# Hot electrons in GaN: superlinear drift, saturation and negative differential mobility

## Problem

An electric field of magnitude $F$ drives the conduction electrons of a model n-type GaN layer. The lattice is held at 20 K, the electron density is constant, and the field and the electron gas are spatially uniform. Let $e$ be the elementary charge and $v$ the magnitude of the drift velocity. The **excess energy** $u$ is the mean energy per electron minus its zero-field value at this lattice temperature.

The model rests on two premises.

1. The drift velocity follows the field and the energy without delay, $v=\mu(u)F$. The mobility $\mu$ is a positive, differentiable function of $u$ with no separate dependence on $F$.
2. Each electron loses energy to the lattice at the mean rate $u/\tau_E$, with a constant energy relaxation time $\tau_E$.

For $u>0$, define the logarithmic slopes of the mobility and of the steady-state velocity–field curve:

$$a=\frac{d\ln\mu}{d\ln u},\qquad s=\frac{d\ln v}{d\ln F}.$$

The impurity-limited mobility is assumed to be a power law,

$$\mu_I(u)=\mu_1\left(\frac{u}{u_1}\right)^{a_I},\qquad u\ge u_1 .$$

All parameters in the table are assumed, so the numerical results belong to the model and are not measured properties of GaN.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Impurity exponent | $a_I$ | +0.3 |
| Reference excess energy | $u_1$ | 2 meV |
| Mobility at $u_1$ | $\mu_1$ | 500 cm²/(V s) |
| Energy relaxation time | $\tau_E$ | 10 ps |
| Crossover energy, used in (c) | $u_c$ | 30 meV |

**(a)** Express $s$ in terms of $a$. Determine when the steady state is stable, and when the velocity saturates or falls with field.

**(b)** With impurity scattering alone, find the field $F_1$ that sustains $u_1$, and the drift velocity there. At $F_2=2F_1$, find the excess energy, the velocity, the differential mobility $dv/dF$ and the time constant with which a small energy disturbance decays.

**(c)** Add a second scattering channel with the assumed mobility $\mu_X=\mu_c(u/u_c)^{-b}$, where $\mu_c=\mu_I(u_c)$. Combine the channels by $1/\mu=1/\mu_I+1/\mu_X$ and keep $\tau_E$ unchanged. Find the saturation velocity for the assumed exponent $b$ = 1, and the velocity peak for the assumed exponent $b$ = 2.

## Solution

### (a) The logarithmic-slope rule

The field delivers the mean power $evF=e\mu F^2$ to each electron. The energy balance is therefore

$$\frac{du}{dt}=e\,\mu(u)F^2-\frac{u}{\tau_E}. \tag{1}$$

Setting $du/dt=0$ gives the field that sustains a chosen excess energy, and $v=\mu F$ gives the corresponding velocity:

$$F=\sqrt{\frac{u}{e\tau_E\,\mu(u)}},\qquad v=\sqrt{\frac{u\,\mu(u)}{e\tau_E}}. \tag{2}$$

These two expressions describe the velocity–field curve with $u$ as its parameter. Since $\tau_E$ is constant, their logarithmic derivatives are

$$\frac{d\ln F}{d\ln u}=\frac{1-a}{2},\qquad \frac{d\ln v}{d\ln u}=\frac{1+a}{2}. \tag{3}$$

For $a\ne1$, dividing the second by the first gives the rule

$$\boxed{\,s=\frac{d\ln v}{d\ln F}=\frac{1+a}{1-a}\,} \tag{4}$$

The derivation did not require $a$ to be constant, so Eq. (4) holds at each point of the curve with the local value of $a$. The differential mobility is

$$\mu_d=\frac{dv}{dF}=\frac{v}{F}\,s=\mu s. \tag{5}$$

**Stability.** Hold $F$ fixed and displace the energy from its steady value by a small, spatially uniform $\delta u$. The heating term of Eq. (1) changes by $eF^2(a\mu/u)\,\delta u$. In the steady state $e\mu F^2=u/\tau_E$, so this change equals $a\,\delta u/\tau_E$. To first order,

$$\frac{d\,\delta u}{dt}=-\frac{1-a}{\tau_E}\,\delta u. \tag{6}$$

For $a<1$ the disturbance decays with the time constant $\tau_r=\tau_E/(1-a)$. For $a>1$ it grows, so the negative slope that Eq. (4) gives in that range belongs to an unstable state.

**Regimes.** For $a<1$, Eq. (3) shows that $u$ rises with $F$. Writing Eq. (4) as $s=-1+2/(1-a)$ shows that $s$ increases with $a$, which orders the stable cases as follows.

| Mobility slope | Velocity slope | Drift velocity |
|---|---|---|
| $0<a<1$ | $s>1$ | rises faster than linearly |
| $a=0$ | $s=1$ | rises linearly |
| $-1<a<0$ | $0<s<1$ | rises more slowly than linearly |
| $a=-1$ | $s=0$ | is stationary |
| $a<-1$ | $-1<s<0$ | falls with field, $\mu_d<0$ |

If $a=-1$ over a range of energies, the product $u\mu$ is constant there, and by Eq. (2) the velocity is saturated. If $a$ decreases through $-1$ at a single energy, the velocity has a peak.

### (b) Impurity scattering alone

Here $a=a_I$ = 0.3 for all $u\ge u_1$, so the steady state is stable and Eq. (4) gives $s$ = 1.86.

To evaluate Eq. (2), write the energy as a voltage, $u_1/e$ = 0.00200 V, and form the product $\mu_1\tau_E$ = 5.00 × 10⁻¹³ m²/V. Their quotient has the unit V²/m², and

$F_1=\sqrt{(u_1/e)/(\mu_1\tau_E)}$ = 6.32 × 10⁴ V/m = 0.632 kV/cm,

$v_1=\mu_1F_1$ = 500 cm²/(V s) × 632 V/cm = 3.16 × 10⁵ cm/s.

With constant $a$, Eqs. (3) and (4) integrate to power laws:

$$u=u_1\left(\frac{F}{F_1}\right)^{2/(1-a_I)},\qquad v=v_1\left(\frac{F}{F_1}\right)^{(1+a_I)/(1-a_I)}. \tag{7}$$

Doubling the field thus multiplies the excess energy by 7.25 and the velocity by 3.62. Together with $\mu=v/F$ and Eq. (5), this gives:

| Quantity | At $F_1$ | At $F_2=2F_1$ |
|---|---|---|
| $F$ (kV/cm) | 0.632 | 1.26 |
| $u$ (meV) | 2 | 14.5 |
| $v$ (cm/s) | 3.16 × 10⁵ | 1.15 × 10⁶ |
| $\mu$ (cm²/(V s)) | 500 | 906 |
| $\mu_d$ (cm²/(V s)) | 929 | 1680 |

At $F_2$ the power gained per electron is $ev_2F_2$ = 1.45 meV/ps, and the power lost is $u_2/\tau_E$ = 1.45 meV/ps, as the balance requires.

A small energy disturbance decays with $\tau_r=\tau_E/(1-a_I)$ = 14.3 ps. This is longer than $\tau_E$ because a warmer electron gas has a higher mobility and draws more power from the same field. Since $s>1$ throughout, this impurity-limited mobility gives neither saturation nor negative differential mobility.

### (c) Adding the second channel

Introduce $z=u/u_c$ and the ratio $y=\mu_I/\mu_X=z^{a_I+b}$. The combined mobility and its logarithmic slope are

$$\mu=\mu_c\,\frac{z^{a_I}}{1+y},\qquad a=a_I-(a_I+b)\frac{y}{1+y}=\frac{a_I-by}{1+y}. \tag{8}$$

As the energy rises, $a$ decreases steadily towards $-b$. It stays below $a_I<1$, so every steady state is stable in the sense of Eq. (6). Inserting Eq. (8) into Eqs. (2) and (4) gives

$$F=F_c\sqrt{z^{1-a_I}(1+y)},\qquad v=v_c\sqrt{\frac{z^{1+a_I}}{1+y}}, \tag{9}$$

$$s=\frac{1+a_I-(b-1)y}{1-a_I+(b+1)y}. \tag{10}$$

The scales in these expressions are

- $\mu_c=\mu_1(u_c/u_1)^{a_I}$ = 1130 cm²/(V s),
- $F_c=\sqrt{u_c/(e\tau_E\mu_c)}$ = 1.63 kV/cm,
- $v_c=\mu_cF_c$ = 1.84 × 10⁶ cm/s.

**Saturation, $b=1$.** Now $y=z^{1+a_I}$, and Eq. (9) reduces to $v=v_c\sqrt{y/(1+y)}$. As the field grows, $y\to\infty$, $a\to-1$ and $s\to0$. The velocity approaches its saturation value from below:

$v_{\mathrm{sat}}=v_c$ = 1.84 × 10⁶ cm/s.

**Peak, $b=2$.** For $b>1$ the numerator of Eq. (10) changes sign at

$$y_p=\frac{1+a_I}{b-1},\qquad u_p=u_c\,y_p^{1/(a_I+b)}, \tag{11}$$

which is the point where $a=-1$. For $b=2$, $y_p$ = 1.30. Equations (8) to (10) give the following values below, at and above the peak.

| Point | $u$ (meV) | $a$ | $F$ (kV/cm) | $v$ (cm/s) | $s$ |
|---|---|---|---|---|---|
| $u_c/4$ | 7.50 | 0.209 | 1.02 | 7.32 × 10⁵ | 1.53 |
| $u_p$ | 33.6 | −1 | 2.58 | 1.31 × 10⁶ | 0 |
| $2u_c$ | 60 | −1.61 | 5.06 | 1.19 × 10⁶ | −0.234 |

At $u_c/4$ the drift is still superlinear. The velocity peaks at 1.31 × 10⁶ cm/s in a field of 2.58 kV/cm and falls at higher fields. At $2u_c$ the mobility is 234 cm²/(V s), and Eq. (5) gives the negative differential mobility $\mu_d$ = −54.8 cm²/(V s). In the high-field limit of the model, Eq. (10) tends to $(1-b)/(1+b)=-1/3$, so the velocity falls as $F^{-1/3}$.

A shared superlinear rise at low field gives way to saturation at $v_c$ for $b$ = 1, but to a peak at 2.58 kV/cm and a falling velocity for $b$ = 2. The figure shows both velocity–field curves of Eq. (9), with $a_I$ = 0.3, $u_c$ = 30 meV and $\tau_E$ = 10 ps held fixed. Both axes are logarithmic, so the local slope of each curve is $s$.

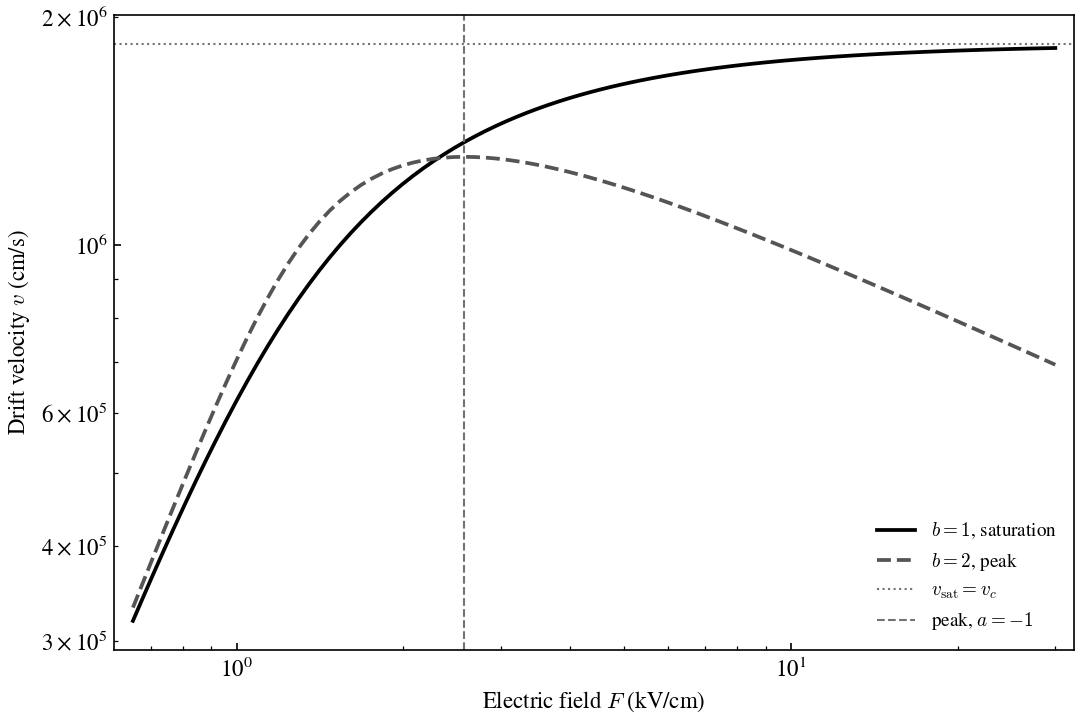

